## Appendix: Isotropic dissolution in the curvature law for development paths

Let $T(\mathbf r)$ be the time at which the development front reaches $\mathbf r$, and let $R(\mathbf r)>0$ be the local dissolution rate. Both are taken to be smooth. The curvature law states that a development path with unit tangent $\mathbf t$ and arc length $s$ obeys

$$\frac{d\mathbf t}{ds}=-(\nabla\ln R)_\perp ,$$

where $\perp$ denotes the part perpendicular to $\mathbf t$. The path turns toward slower resist, and its curvature vanishes wherever $\nabla R$ is parallel to it. The assumption examined here is isotropy: the front's normal speed does not depend on its orientation.

### Where isotropy enters

Isotropy is used twice. It gives $|\nabla T|=1/R(\mathbf r)$ with no dependence on direction, and it makes the path follow the front normal, so that $\nabla T=\mathbf t/R$. Along the path,

$$\frac{d}{ds}\nabla T=R\,(\nabla T\cdot\nabla)\nabla T=\frac R2\nabla|\nabla T|^2=\nabla\frac1R .$$

Inserting $\nabla T=\mathbf t/R$ on the left and multiplying by $R$ gives

$$\frac{d\mathbf t}{ds}=-\nabla\ln R+\mathbf t\,(\mathbf t\cdot\nabla\ln R),$$

which is the law.

### First correction

Consider an axisymmetric hole with radius coordinate $\rho$ and depth $z$, measured into the film. Let the front normal make an angle $\theta$ with the $z$ axis, positive toward increasing $\rho$. As a model of anisotropy, take the normal speed to be

$$R(\rho,z)\,(1-\beta\sin^2\theta),\qquad |\beta|\ll1 .$$

For $\beta>0$, a front moving sideways is slower than one moving down. With $\mathbf p=\nabla T$, the arrival-time equation becomes

$$H(\mathbf r,\mathbf p)=R\,|\mathbf p|\,(1-\beta\sin^2\theta)=1 .$$

Development paths are now defined as its characteristics, $\dot{\mathbf r}=\partial H/\partial\mathbf p$ and $\dot{\mathbf p}=-\partial H/\partial\mathbf r$. Since $H$ is homogeneous of degree one in $\mathbf p$, $\dot T=\mathbf p\cdot\dot{\mathbf r}=H=1$, so the parameter is development time. At $\beta=0$ these are the paths of the previous section.

Let $\psi$ be the angle of the path itself, and define, in $(\rho,z)$ components,

$$\mathbf t=(\sin\psi,\cos\psi),\qquad \mathbf N=(\cos\psi,-\sin\psi),\qquad \mathbf g=\nabla\ln R .$$

To first order in $\beta$, the characteristic equations give three relations:

- The path leaves the normal direction: $\psi=\theta-\beta\sin2\theta$.
- The path speed is $R(1-\beta\sin^2\theta)$.
- The normal turns at the rate $d\theta/ds=-\mathbf N(\theta)\cdot\mathbf g$, where $\mathbf N(\theta)=\mathbf N-\beta\sin2\psi\,\mathbf t$.

Differentiating the first relation gives $d\psi/ds=(1-2\beta\cos2\theta)\,d\theta/ds$. Hence

$$\frac{d\psi}{ds}=-\mathbf N\cdot\mathbf g+\beta\left[2\cos2\psi\,(\mathbf N\cdot\mathbf g)+\sin2\psi\,(\mathbf t\cdot\mathbf g)\right].$$

The first term is the isotropic law. The bracket is the first correction. Its second part shows that a rate gradient parallel to an oblique path can now bend that path.

### Size at the centre of the hole

On the axis, symmetry makes $\mathbf g$ parallel to $z$. For the downward path $\psi=0$, both parts of the bracket vanish. The result holds beyond first order: $H$ is even under the joint reversal of $\rho$ and $p_\rho$, so $\rho=p_\rho=0$ solves the characteristic equations for any $\beta$. **The correction to the curvature of the central path is zero.**

Its growth away from the centre follows from the model rate

$$R=R_c\exp\left(-\frac{\rho^2}{w^2}-\frac z\ell\right).$$

To first order in $\rho$ and the slope $\rho'=d\rho/dz$, the two contributions of the depth gradient to the correction cancel, leaving $-4\beta\rho/w^2$. The path equation is

$$\rho''+\frac{\rho'}{\ell}=\frac{2(1-2\beta)}{w^2}\rho .$$

Development starts simultaneously on a flat top surface, so $\rho(0)=\rho_i$ and $\rho'(0)=0$. With $\mu^2=1/(4\ell^2)+2/w^2$, the isotropic path reaches depth $d$ at

$$\rho_0(d)=\rho_i e^{-d/2\ell}\left[\cosh\mu d+\frac{\sinh\mu d}{2\ell\mu}\right].$$

Replacing $2/w^2$ by $2(1-2\beta)/w^2$ and expanding in $\beta$ gives the displacement

$$\Delta\rho=-\frac{2\beta\rho_i}{w^2\mu}e^{-d/2\ell}\left[\left(d-\frac1{2\ell\mu^2}\right)\sinh\mu d+\frac{d}{2\ell\mu}\cosh\mu d\right].$$

Take assumed model parameters $w=$ 40 nm, $\ell=$ 100 nm and $\beta=$ 0.05, with a film thickness $d=$ 40 nm and a starting offset $\rho_i=$ 1 nm.

| Quantity | Central path | Offset path |
|---|---:|---:|
| Isotropic curvature at the top (nm$^{-1}$) | 0 | 0.00125 |
| Correction to it (nm$^{-1}$) | 0 | −1.25 × 10⁻⁴ |
| Isotropic radius at the bottom (nm) | 0 | 2.03 |
| Correction to that radius (nm) | 0 | −0.119 |

At the top, the correction removes a fraction $2\beta=$ 0.10 of the offset path's outward curvature. Both the curvature correction and the displacement are proportional to $\rho_i$ in this near-axis calculation, and they vanish continuously as the starting point approaches the centre.

Expanding the near-axis path equation to first order in $\beta$ shifts the offset path inward, as the plot of radius against depth shows for $w=$ 40 nm, $\ell=$ 100 nm, $\beta=$ 0.05 and $\rho_i=$ 1 nm. The isotropic and corrected paths start together and separate with depth, while the central path stays on the axis.

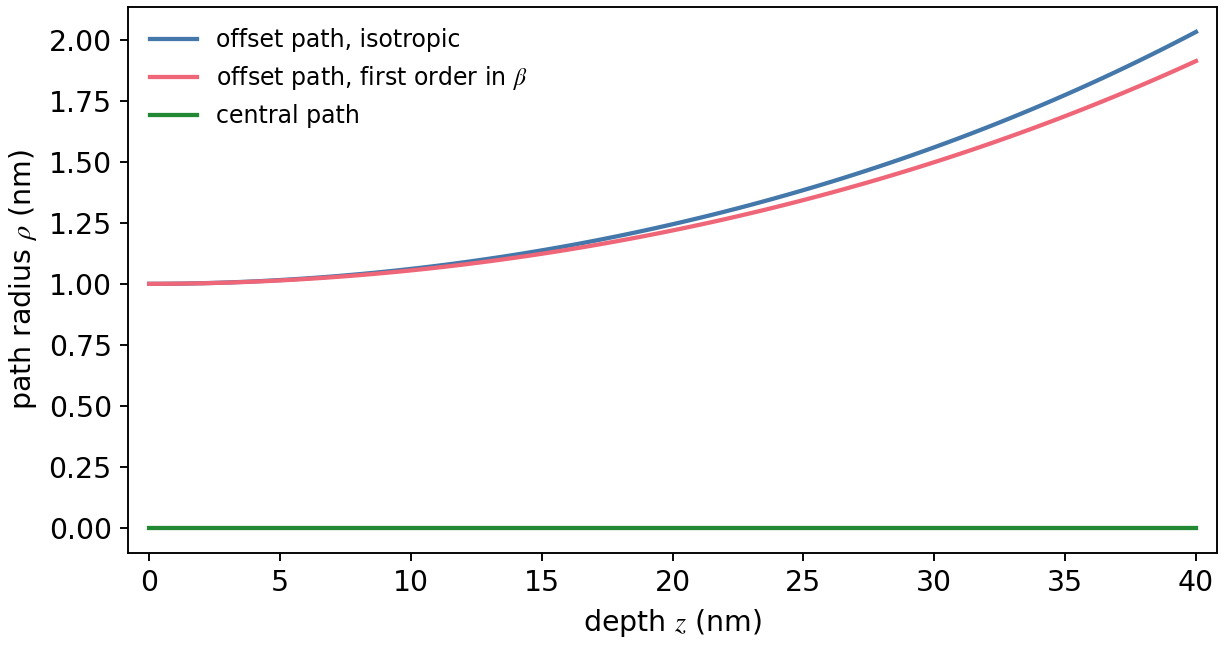

